# Level derivatives and rotational constants of a diatomic molecule: limits and scaling

## 1. Premises

Take a diatomic molecule in a single $^1\Sigma$ electronic state. Its nonrelativistic nuclei, of reduced mass $\mu$, move in a mass-independent potential $V(r)$ that depends on parameters $p$. With $C=\hbar^2/2\mu$ and $\lambda=J(J+1)$, the radial Hamiltonian is

$$H=H_0+\lambda H_1,\qquad H_0=-C\frac{d^2}{dr^2}+V(r),\qquad H_1=\frac{C}{r^2}.$$

Bound radial functions are real, vanish at $r=0$ and obey $\int\psi^2dr=1$. At fixed $J$ their levels are nondegenerate. Treat $\lambda$ as continuous, and define the rotational constant $B_v$ and the centrifugal distortion constant $D_v$ by the expansion about $\lambda=0$:

$$E(v,J)=E_v+B_v\lambda-D_v\lambda^2+\dots\tag{1}$$

Energies are measured from the minimum of $V$, and the dissociation limit lies at $V_0$. Numerical energies are quoted as wavenumbers $E/hc$.

## 2. One theorem, two uses

> **Predict.** Changing $p$ changes both the Hamiltonian and the wavefunction. Which change contributes to $\partial E/\partial p$?

Differentiate $E=\langle\psi|H|\psi\rangle$. The terms containing $\partial\psi/\partial p$ add up to $E\,\partial\langle\psi|\psi\rangle/\partial p=0$. What remains is the Hellmann–Feynman theorem,

$$\frac{\partial E(v,J)}{\partial p}=\Big\langle vJ\Big|\frac{\partial V}{\partial p}\Big|vJ\Big\rangle .\tag{2}$$

A direct potential fit adjusts the parameters until the calculated levels match a set of target levels. To first order in the steps $\Delta p_n$, each level $i$ supplies one equation,

$$E_i^{\rm target}-E_i=\sum_n\frac{\partial E_i}{\partial p_n}\,\Delta p_n .$$

Each iteration is therefore a linear least-squares problem whose coefficients follow from the current wavefunctions.

Now let $\lambda$ be the parameter. Write $|vJ\rangle=|0\rangle+\lambda|1\rangle+\dots$, where $|0\rangle$ is the rotationless state of level $v$. Normalisation requires $\langle0|1\rangle=0$. The theorem gives

$$\frac{\partial E}{\partial\lambda}=\langle0|H_1|0\rangle+2\lambda\langle0|H_1|1\rangle+\dots,$$

and comparison with Eq. (1) yields

$$B_v=\langle0|H_1|0\rangle,\qquad D_v=-\langle0|H_1|1\rangle .\tag{3}$$

The terms of order $\lambda$ in the Schrödinger equation determine $|1\rangle$:

$$(H_0-E_v)|1\rangle=-(H_1-B_v)|0\rangle .\tag{4}$$

Equations (3) and (4) assume nothing about the size of the vibrational amplitude.

> **Predict.** Expand $|1\rangle$ in the bound states alone. What sign does $D_v$ take for the highest bound level?

The complete set consists of the bound states $\psi_{v'}$ and the continuum states $\psi_k$, of energy $V_0+Ck^2$ and normalised to $\delta(k-k')$. Projecting Eq. (4) on this set gives

$$D_v=\sum_{v'\ne v}\frac{|\langle\psi_{v'}|H_1|0\rangle|^2}{E_{v'}-E_v}+\int_0^\infty\frac{|\langle\psi_k|H_1|0\rangle|^2}{V_0+Ck^2-E_v}\,dk .\tag{5}$$

For the highest level every denominator in the sum is negative, so the truncated result is negative. A positive $D_v$ for that level must come from the integral. Solving Eq. (4) includes this integral without constructing any continuum state.

## 3. Dimensional analysis

Take the Morse potential

$$V=V_0\left[1-e^{-a(r-r_e)}\right]^2 .$$

> **Predict.** The rotationless problem contains $C$, $V_0$, $a$ and $r_e$. How many dimensionless parameters survive?

Two survive, because one energy and one length serve as units. Choose $B_e=C/r_e^2$ and $x=r/r_e$. Then

$$\frac{H}{B_e}=-\frac{d^2}{dx^2}+\gamma^2\left[1-e^{-b(x-1)}\right]^2+\frac{\lambda}{x^2},\qquad \gamma=\sqrt{\frac{V_0}{B_e}},\quad b=ar_e .$$

Every level has the form $E=B_e\,\varepsilon(\gamma,b;v,\lambda)$. Since $B_e\propto r_e^{-2}$, $\gamma\propto r_e\sqrt{V_0}$ and $b\propto ar_e$, the chain rule links the three derivatives of the fit at any $v$ and $J$:

$$E=V_0\frac{\partial E}{\partial V_0}+\frac12\left(a\frac{\partial E}{\partial a}-r_e\frac{\partial E}{\partial r_e}\right).$$

For the closed-form rotationless levels, extend $r$ over the whole line. The Morse spectrum is then

$$E_v=V_0(2u-u^2),\qquad u=\frac{v+\frac12}{K}<1,\qquad K=\frac{\gamma}{b}=\frac1a\sqrt{\frac{V_0}{C}} .\tag{6}$$

The variable $u$ runs from the bottom of the well ($u\to0$) to dissociation ($u\to1$). The harmonic quantum is $\hbar\omega=2V_0/K$. No level is bound for $K\le\frac12$, and for large $K$ the number of levels grows as $K\propto\sqrt\mu$.

As a model of the X state of HF, take the masses 1.008 amu and 18.998 amu. Assume $V_0$ = 42000 cm⁻¹, $a$ = 2.4 Å⁻¹ and $r_e$ = 0.92 Å, chosen so that the ladder ends at $v=19$. All numbers below belong to this model. Its scales are $B_e$ = 20.8 cm⁻¹ and $\hbar\omega$ = 4128 cm⁻¹, with $\gamma$ = 44.9, $b$ = 2.21 and $K$ = 20.35.

## 4. Which levels determine which parameter?

> **Predict.** Can the lowest levels distinguish a deeper well from a narrower one?

At fixed $v$, $u\propto a/\sqrt{V_0}$. Differentiating Eq. (6) evaluates the expectation values of Eq. (2) at $J=0$:

$$V_0\frac{\partial E_v}{\partial V_0}=V_0u,\qquad a\frac{\partial E_v}{\partial a}=2V_0u(1-u),\qquad \frac{\partial E_v}{\partial r_e}=0 .$$

The second sensitivity is $2(1-u)$ times the first.

- For $u\ll1$ this ratio tends to two for every level. Low levels thus fix the product $a\sqrt{V_0}$, and they separate its factors through the relative correction $-u$.
- At $u=\frac12$ the sensitivities cross, and the one for $a$ peaks. In the model this happens at $v$ = 9.7.
- For $u\to1$ the level follows the dissociation limit, and its sensitivity to $a$ vanishes linearly in $1-u$.

The ratio falls from 1.95 at $v=0$ to 0.0833 at $v=19$. Information on $r_e$ comes from rotation: the term $B_e\lambda$ contributes $-2B_e\lambda$ to $r_e\,\partial E/\partial r_e$.

> **Predict.** For which levels does the linearisation tolerate the smallest parameter step?

Multiply either $V_0$ or $a$ by $1+\delta$ in Eq. (6). The respective shifts are

$$\Delta E_v=V_0u\left(\delta-\tfrac14\delta^2+\dots\right),\qquad \Delta E_v=2V_0u(1-u)\,\delta-V_0u^2\delta^2 .$$

For the depth, the relative correction is $-\delta/4$ for every level that stays bound. For $a$, the two terms have equal magnitude at $|\delta|=2(1-u)/u$, and the level leaves the well at $\delta=(1-u)/u$. The top level is therefore the most restrictive: an increase of $a$ by 4.3% unbinds $v=19$.

## 5. The bottom of the well

> **Predict.** Vibration lengthens the bond on average, but it also samples short distances, where $1/r^2$ is large. Does $B_v$ rise or fall with $v$?

Put $\xi=x-1$ and $\ell=\lambda/\gamma^2b^2$. The effective potential in units of $B_e$ is $\gamma^2b^2w(\xi)$, with

$$w=\xi^2-b\xi^3+\tfrac7{12}b^2\xi^4+\dots+\frac{\ell}{(1+\xi)^2}.$$

Solving $w'=0$ order by order gives the minimum, its height and its curvature:

$$\xi_m=\ell+\left(\tfrac32b-3\right)\ell^2+\dots,\qquad w(\xi_m)=\ell-\ell^2+\dots,$$

$$\tfrac12w''(\xi_m)=1-3(b-1)\ell-(b^2-9b+12)\ell^2+\dots$$

Expand in $1/K$ at fixed $v$ and $b$. Through first order, the energy is the height of the minimum plus the harmonic vibration about it:

$$\frac{E}{B_e}=\gamma^2b^2w(\xi_m)+2\gamma^2u\sqrt{\tfrac12w''(\xi_m)} .$$

The square root equals $1-\frac32(b-1)\ell-\frac18(13b^2-54b+57)\ell^2+\dots$ Collecting the powers of $\lambda$ gives

$$B_v\simeq B_e\left[1-\frac{3(b-1)}{b^2}u\right],\qquad D_v\simeq\frac{B_e}{\gamma^2b^2}\left[1+\frac{13b^2-54b+57}{4b^2}u\right].\tag{7}$$

The prefactor of $D_v$ equals $4B_e^3/(\hbar\omega)^2$. At fixed potential and fixed $u$, these expressions scale with mass as $B_v\propto\mu^{-1}$ and $D_v\propto\mu^{-2}$.

The harmonic mean square displacement is $\langle\xi^2\rangle=u/b^2$. Expanding both $1/x^2$ and the exponential therefore requires $u\ll\min(1,b^2)$.

- For $b\ll1$ the spread of the wavefunction dominates. The brackets in Eq. (7) become $1+3u/b^2$ and $1+57u/4b^2$, so $B_v$ rises.
- For $b\gg1$ the anharmonic lengthening dominates. The brackets become $1-3u/b$ and $1+13u/4$, so $B_v$ falls.
- The slope of $B_v$ changes sign at $b=1$. The slope of $D_v$ stays positive, since $13b^2-54b+57=13\left(b-\frac{27}{13}\right)^2+\frac{12}{13}$.

In the model, the coefficients of $u$ in the two brackets are −0.743 and 0.0588.

> **Predict.** As $J$ grows, does the distortion term overtake the rigid-rotor term before the well disappears?

The two rotational terms of Eq. (1) have equal magnitude at $\lambda_c=B_v/D_v$. For $u\to0$ this means $\ell=1$, or $\sqrt{\lambda_c}=\gamma b$, which is 99.2 in the model. Without expansion, however, the condition $w'=0$ reads

$$\ell=\frac{(1+\xi)^3}{b}\,e^{-b\xi}\left(1-e^{-b\xi}\right).$$

The right side has a maximum, above which no well exists. In the model that maximum is 0.375, corresponding to $\sqrt\lambda$ = 60.7. The well disappears first.

## 6. The dissociation threshold

Let $\eta=K-v-\frac12$. By Eq. (6) the binding energy is $E_b=V_0-E_v=C\kappa^2$, with $\kappa=a\eta$. Define the edge $R$ of the well as the distance at which the attractive tail $2V_0e^{-a(r-r_e)}$ has fallen to $Ca^2$:

$$aR=b+\ln\frac{2V_0}{Ca^2}.$$

The threshold regime is $\kappa R\ll1$, where most of the probability lies outside the well. Its crossover is at $\eta=1/aR$.

> **Predict.** As $\kappa\to0$, does each of $B_v$ and $D_v$ vanish, stay finite or diverge?

Let $f(r)$ be the solution for a level lying at threshold, scaled so that $f\to1$ at large $r$. The exponential tail controls the normalisation, so $|0\rangle\simeq\sqrt{2\kappa}\,f(r)\,e^{-\kappa r}$. Define

$$q=\int_0^\infty\frac{f^2}{r^2}\,dr .$$

The leading correction to this integral comes from the tail, where

$$\int_R^\infty\frac{e^{-2\kappa r}-1}{r^2}\,dr=2\kappa\ln(\kappa R)+O(\kappa).$$

Equation (3) then gives

$$B_v=2C\kappa\left[q+2\kappa\ln(\kappa R)+O(\kappa)\right].\tag{8}$$

Thus $B_v$ vanishes as $\sqrt{E_b}$. Equation (7) cannot reproduce this, because $3(b-1)/b^2\le\frac34$ keeps its value at or above $B_e/4$ for $u\le1$.

In Eq. (5), each bound term carries the factor $2\kappa$ over a finite denominator, so the sum vanishes in the limit. In the integral, the denominator $C(k^2+\kappa^2)$ becomes small for $k$ of order $\kappa$.

Outside the well, $\psi_k=\sqrt{2/\pi}\,\sin(kr+\varphi_k)$. For $kR\ll1$ its interior part has the same shape $f$ as the bound state. Matching logarithmic derivatives gives $k\cot\varphi_k=-\kappa$ at leading order, and hence

$$|\langle\psi_k|H_1|0\rangle|^2\simeq\frac{4\kappa}{\pi}\,C^2q^2\,\frac{k^2}{k^2+\kappa^2}.$$

The continuum integral becomes

$$D_v\to\frac{4\kappa Cq^2}{\pi}\int_0^\infty\frac{k^2\,dk}{(k^2+\kappa^2)^2}=Cq^2=\lim_{\kappa\to0}\frac{B_v^2}{4E_b}.\tag{9}$$

The distortion constant tends to a finite positive limit, and the continuum supplies all of it. The rotational crossover $\lambda_c\simeq\frac{2\kappa}{q}$ shrinks to zero.

## 7. The model from v = 0 to v = 19

> **Predict.** Is the last bound level necessarily in the threshold regime?

It need not be. For $v=19$ the model has $u$ = 0.958 and $\eta$ = 0.848, while the crossover lies at $\eta$ = 0.11. With $\kappa R$ = 7.6, this level meets neither $u\ll1$ nor $\kappa R\ll1$.

To cover the range between the limits, diagonalise $H$ in a sinc basis on 80 points equally spaced in $\ln x$, from $x$ = 0.449 to 9.04. The binding energy of $v=19$ comes out as 72.93 cm⁻¹, against 72.93 cm⁻¹ from the whole-line formula (6).

In the table, $B_v$ is the expectation value in Eq. (3), and $D_v$ follows from the second difference of the eigenvalue in $\lambda$. Both are in cm⁻¹.

| $v$ | $u$ | $B_v$ | $B_v$, Eq. (7) | $D_v$ | $D_v$, Eq. (7) | $\sqrt{\lambda_c}$ |
|---|---|---|---|---|---|---|
| 0 | 0.0246 | 20.4 | 20.4 | 0.00212 | 0.00212 | 98.2 |
| 5 | 0.270 | 16.5 | 16.6 | 0.00216 | 0.00215 | 87.3 |
| 10 | 0.516 | 12.2 | 12.8 | 0.00229 | 0.00218 | 72.9 |
| 15 | 0.762 | 7.33 | 9.03 | 0.00280 | 0.00221 | 51.2 |
| 19 | 0.958 | 2.39 | 5.98 | 0.00649 | 0.00223 | 19.2 |

At $v=19$, Eq. (7) overestimates $B_v$ and underestimates $D_v$. The derivative of the eigenvector with respect to $\lambda$ solves Eq. (4), and inserting it in Eq. (3) gives $D_{19}$ = 0.00649 cm⁻¹, in agreement with the table. To first order in $\lambda$, this level reaches the dissociation limit at $\sqrt\lambda=\sqrt{E_b/B_v}$ = 5.5, below its $\sqrt{\lambda_c}$.

The comparison with Eq. (7) extends to every bound level in the plot, which shows $B_v$ and $D_v$ divided by their prefactors $B_e$ and $B_e/\gamma^2b^2$, at $\gamma$ = 44.9 and $b$ = 2.21. The numerical points follow the straight lines of Eq. (7) low in the well, then bend away, $B_v$ downward and $D_v$ steeply upward. At $v=19$, $B_v$ is 0.40 times and $D_v$ is 2.9 times the value from Eq. (7).

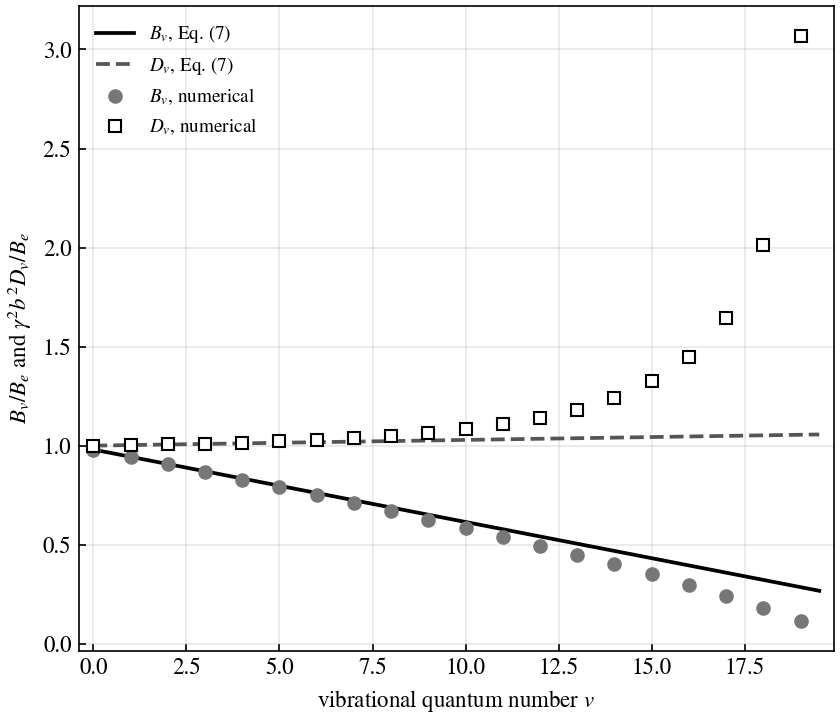

To reach the limit in Eq. (9), lower $V_0$ until $K=\frac{39}{2}$, which puts $v=19$ at threshold. Then $f=e^{-y/2}L_{19}(y)$, where $y=2Ke^{-a(r-r_e)}$ and $L_{19}$ is a Laguerre polynomial. Integrating outward from the inner end of the grid gives $q$ = 0.261 Å⁻¹ and $Cq^2$ = 1.20 cm⁻¹, more than ten times the tabulated $D_{19}$.

> **Predict.** Does the continuum matter for levels below the last one?

Evaluate the bound sum of Eq. (5) over the other 19 levels, and subtract it from $D_v$ to obtain the continuum part.

| $v$ | Bound sum (cm⁻¹) | Continuum part (cm⁻¹) | Continuum part divided by $D_v$ |
|---|---|---|---|
| 10 | 0.00219 | 1.0 × 10⁻⁴ | 0.046 |
| 15 | −9.01 × 10⁻⁴ | 0.00370 | 1.3 |
| 19 | −0.0115 | 0.0180 | 2.8 |

The continuum contributes to all three levels, and its share grows from row to row. At $v=19$ the share exceeds one: the bound states alone give a negative distortion constant, whereas Eqs. (3) and (4) give a positive one.